Raman gain in a silicon waveguide with loss and pump depletion

1. Statement

A pump of frequency ν_p and a signal of lower frequency ν_s travel along +z through a waveguide of length L. Their powers are P_p(z) and P_s(z), with input values P_p0 and P_s0. The linear power losses are α_p for the pump and α_s for the signal, both greater than zero. The Raman gain coefficient is g_R, the effective area is A_eff, and κ = g_R/A_eff.

The on-off gain G is the signal output power with the pump on, divided by the signal output power with the pump off.

(A) Undepleted pump. If the power that the signal draws from the pump is left out,

G = exp(κ P_p0 L_eff), with L_eff = [1 − exp(−α_p L)]/α_p.

The loss in L_eff is that of the pump. The signal loss enters the net gain, P_s(L)/P_s0 = G exp(−α_s L).

(B) Depleted pump, equal losses. If α_p = α_s = α, the ratio r of signal photon flux to pump photon flux obeys

r(L) = r_0 exp(κ P_tot L_eff),
r_0 = (ν_p/ν_s) P_s0/P_p0,
P_tot = P_p0 + (ν_p/ν_s) P_s0.

With E = exp(κ P_tot L_eff), the on-off gain is

G = (1 + r_0) E/(1 + r_0 E).

2. Model and data

Both waves are continuous, and each stays in one waveguide mode. The frequency difference ν_p − ν_s equals the Raman shift. Each stimulated Raman event removes one pump photon and adds one signal photon. Spontaneous scattering and further Raman orders are left out. The power equations are

dP_s/dz = κ P_p P_s − α_s P_s,
dP_p/dz = −(ν_p/ν_s) κ P_p P_s − α_p P_p.

The factor ν_p/ν_s follows from the photon count. The signal gains κ P_p P_s/(hν_s) photons per unit length and time. The pump loses the same number, and each of its photons carries the energy hν_p.

The example is a silicon waveguide with a shift of 15.6 THz and a pump of vacuum wavelength 2400 nm. The pump frequency is 125 THz, the signal frequency is 109 THz, and ν_p/ν_s = 1.143.

A reverse-biased junction sweeps the carriers out of the core, so the model contains no free-carrier absorption. Two pump photons and one quantum of the Raman shift together carry 1.10 eV. This is less than the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). The model sets all multiphoton absorption to zero.

The other data are:

Length: L = 8 cm
Pump input: P_p0 = 0.5 W
Assumed gain coefficient: g_R = 10⁻¹⁰ m/W
Assumed effective area: A_eff = 10⁻¹² m²
Assumed pump loss: α_p = 0.25 cm⁻¹
Assumed signal loss: α_s = 0.10 cm⁻¹

They give κ = 100 W⁻¹ m⁻¹. The gains below are results of this model waveguide.

3. Wrong attempt: the result of this section is false

The aim is the on-off gain for a weak signal. Division of the signal equation by P_s gives

d ln P_s/dz = κ P_p(z) − α_s.

W1. With the pump off, the signal falls as exp(−α_s z).

W2. The gain acts on this falling signal, so the pump power in the gain term is given the same profile: P_p(z) = P_p0 exp(−α_s z).

W3. Integration from 0 to L and removal of the pump-off loss give

ln G_wrong = κ P_p0 [1 − exp(−α_s L)]/α_s.

W4. The length in this formula is 5.51 cm. The false answer is G_wrong = 15.7, or 12.0 dB.

4. The symptom

The pump loses the power α_p P_p(z) per unit length to linear loss. Over the whole waveguide this amounts to

α_p ∫₀ᴸ P_p dz.

The pump receives no power along the way, so this loss cannot exceed the input P_p0.

The attempt puts the integral of P_p equal to P_p0 times 5.51 cm. Multiplication by α_p gives a lost power of 1.38 P_p0. The waveguide would dissipate more pump power than enters it.

A limit shows the same fault. As α_p grows without bound at fixed L, the pump is extinguished at the entrance and G must tend to 1. The formula in W3 does not contain α_p, so its gain stays unchanged.

5. The faulty line

The fault is in W2. The signal equation has already been divided by P_s, so the decay of the signal is fully contained in the term −α_s. The factor P_p(z) is the power of the other wave, and its decay follows from the pump equation. W1 is correct, and W3 integrates the wrong profile correctly.

Replacing L_eff by the physical length L is the same fault with another profile: it puts P_p(z) = P_p0 along the whole waveguide. The power balance then gives a lost power of α_p L P_p0 = 2 P_p0, which also exceeds the input.

6. Mended derivation for the undepleted pump

Without the Raman term, the pump equation is dP_p/dz = −α_p P_p. Its solution is

P_p(z) = P_p0 exp(−α_p z).

Insertion into the signal equation and integration give

ln[P_s(L)/P_s0] = κ P_p0 ∫₀ᴸ exp(−α_p z) dz − α_s L
= κ P_p0 L_eff − α_s L.

With the pump off, ln[P_s(L)/P_s0] = −α_s L. Subtraction cancels the signal loss and leaves ln G = κ P_p0 L_eff. This proves (A).

The power balance now closes. The lost pump power is α_p P_p0 L_eff = P_p0 [1 − exp(−α_p L)], which is the input minus the transmitted pump power.

Two bounds follow from the integral for L_eff. Its integrand does not exceed 1, so L_eff ≤ L. Its value for an infinitely long waveguide is 1/α_p, so L_eff < 1/α_p. The exponent of the undepleted gain therefore stays below κ P_p0/α_p = 2 at every length. The false exponent in W3 is 2.75, above this ceiling.

For the example, L_eff = 3.46 cm and G = 5.64, or 7.51 dB. The net gain is 4.04 dB.

7. Control of the undepleted premise

The Raman term in the pump equation is never positive. Hence P_p(z) ≤ P_p0 exp(−α_p z) for every signal power, and (A) is an upper bound on the on-off gain.

A lower bound follows as well. Write G_A for the gain in (A). The upper bound on the pump gives P_s(z) ≤ P_s0 G_A at every z up to L. The pump equation then yields

P_p(z) ≥ P_p0 exp(−α_p z) exp(−δ), with δ = (ν_p/ν_s) κ P_s0 G_A L.

The true exponent ln G therefore lies between exp(−δ) κ P_p0 L_eff and κ P_p0 L_eff. For a signal input of 10⁻⁶ W, δ = 5.15 × 10⁻⁵. Since 1 − exp(−δ) ≤ δ, the relative error of the exponent in (A) is at most δ.

8. Size of the error for the weak signal

The three choices of length give these on-off gains:

Pump loss in L_eff (correct): 3.46 cm, G = 5.64, 7.51 dB
Signal loss in L_eff (false): 5.51 cm, G = 15.7, 12.0 dB
Physical length (false): 8 cm, G = 54.6, 17.4 dB

The signal-loss slip overstates the gain by a factor of 2.78, or 4.45 dB. The physical-length slip overstates it by a factor of 9.69, or 9.86 dB.

The sign of the first error depends on the losses. The integral ∫₀ᴸ exp(−αz) dz decreases as α increases. The slip overstates the gain when α_s < α_p, as here, and understates it when α_s > α_p.

The slip also shifts the length of greatest net gain. From (A),

d ln[P_s(L)/P_s0]/dL = κ P_p0 exp(−α_p L) − α_s.

This derivative decreases with L. If κ P_p0 > α_s, it vanishes at

L_opt = ln(κ P_p0/α_s)/α_p.

The example gives L_opt = 6.44 cm and a net gain of 4.15 dB. The profile in W2 would put α_s in the denominator and give 16.1 cm. At that length the correct formula (A) gives a net gain of 1.54 dB.

W2 gives the pump the decay of the signal, and the plot shows the effect on the net gain for an undepleted pump as L varies, with P_p0 = 0.5 W, κ = 100 W⁻¹ m⁻¹, α_p = 0.25 cm⁻¹ and α_s = 0.10 cm⁻¹ held fixed. The correct curve peaks at the shorter marked length, while the false curve keeps rising up to the longer one, where the correct net gain has already fallen well below its maximum.

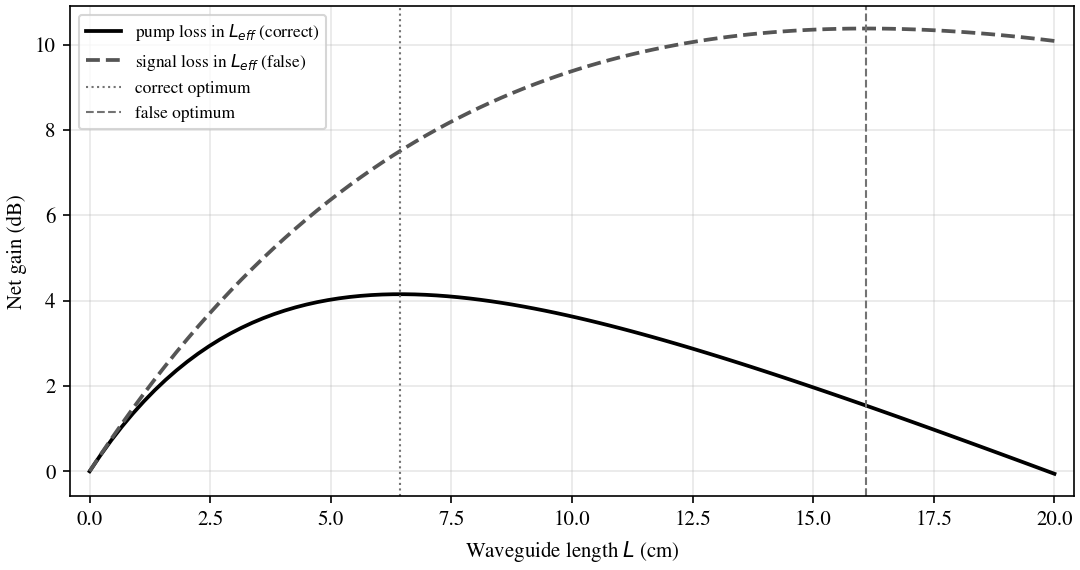

9. Proof of the law with pump depletion

Now let both losses equal α. The photon fluxes are φ_p = P_p/(hν_p) and φ_s = P_s/(hν_s). Division of the power equations by the photon energies gives

dφ_s/dz = κ hν_p φ_p φ_s − α φ_s,
dφ_p/dz = −κ hν_p φ_p φ_s − α φ_p.

Step 1. Addition cancels the Raman terms. The total flux Φ = φ_p + φ_s obeys dΦ/dz = −αΦ, so

Φ(z) = Φ(0) exp(−αz).

This step uses the equality of the losses. Multiplication of Φ(0) by hν_p gives

hν_p Φ(0) = P_p0 + (ν_p/ν_s) P_s0 = P_tot.

Step 2. For the ratio r = φ_s/φ_p, the logarithmic derivatives are subtracted. The losses cancel:

d ln r/dz = κ hν_p (φ_p + φ_s) = κ P_tot exp(−αz).

Step 3. Integration from 0 to L gives r(L) = r_0 exp(κ P_tot L_eff), with α in L_eff. This is the first part of (B).

The logistic form appears with the signal share x = φ_s/Φ = r/(1 + r) and the coordinate ζ = [1 − exp(−αz)]/α:

dx/dζ = κ P_tot x(1 − x).

Step 4. The powers follow from the total flux and the ratio:

P_p(z) = P_tot exp(−αz)/[1 + r(z)],
P_s(z) = (ν_s/ν_p) P_tot exp(−αz) r(z)/[1 + r(z)].

With the pump off, the output signal is P_s0 exp(−αL). Division of P_s(L) by this power, with P_tot = P_p0 (1 + r_0), gives

G = (1 + r_0) E/(1 + r_0 E).

This completes the proof of (B).

As P_s0 tends to zero, r_0 tends to zero and P_tot tends to P_p0. The gain then becomes exp(κ P_p0 L_eff), in agreement with (A). As E grows at fixed r_0, G approaches 1 + 1/r_0. At this ceiling all photons that survive the linear loss are signal photons.

10. Size of the error with pump depletion

For a strong signal, take P_s0 = 0.05 W and assume that the signal loss is raised to the pump loss, α = 0.25 cm⁻¹. The other data are unchanged. Then r_0 = 0.114, P_tot = 0.557 W and r(L) = 0.785.

The on-off gain is G = 4.29, or 6.32 dB. The undepleted formula gives 7.51 dB for the same pump, so depletion lowers the gain by 1.19 dB. The signal output power is 0.0290 W.

With equal losses, exchanging α_s and α_p changes nothing. The physical-length slip remains. Writing L for L_eff in E gives the false gain 8.85, or 9.47 dB, which is 3.15 dB too high. The ceiling 1 + 1/r_0 = 9.75 limits this false value too, so the error in decibels is smaller than the 9.86 dB found for the weak signal.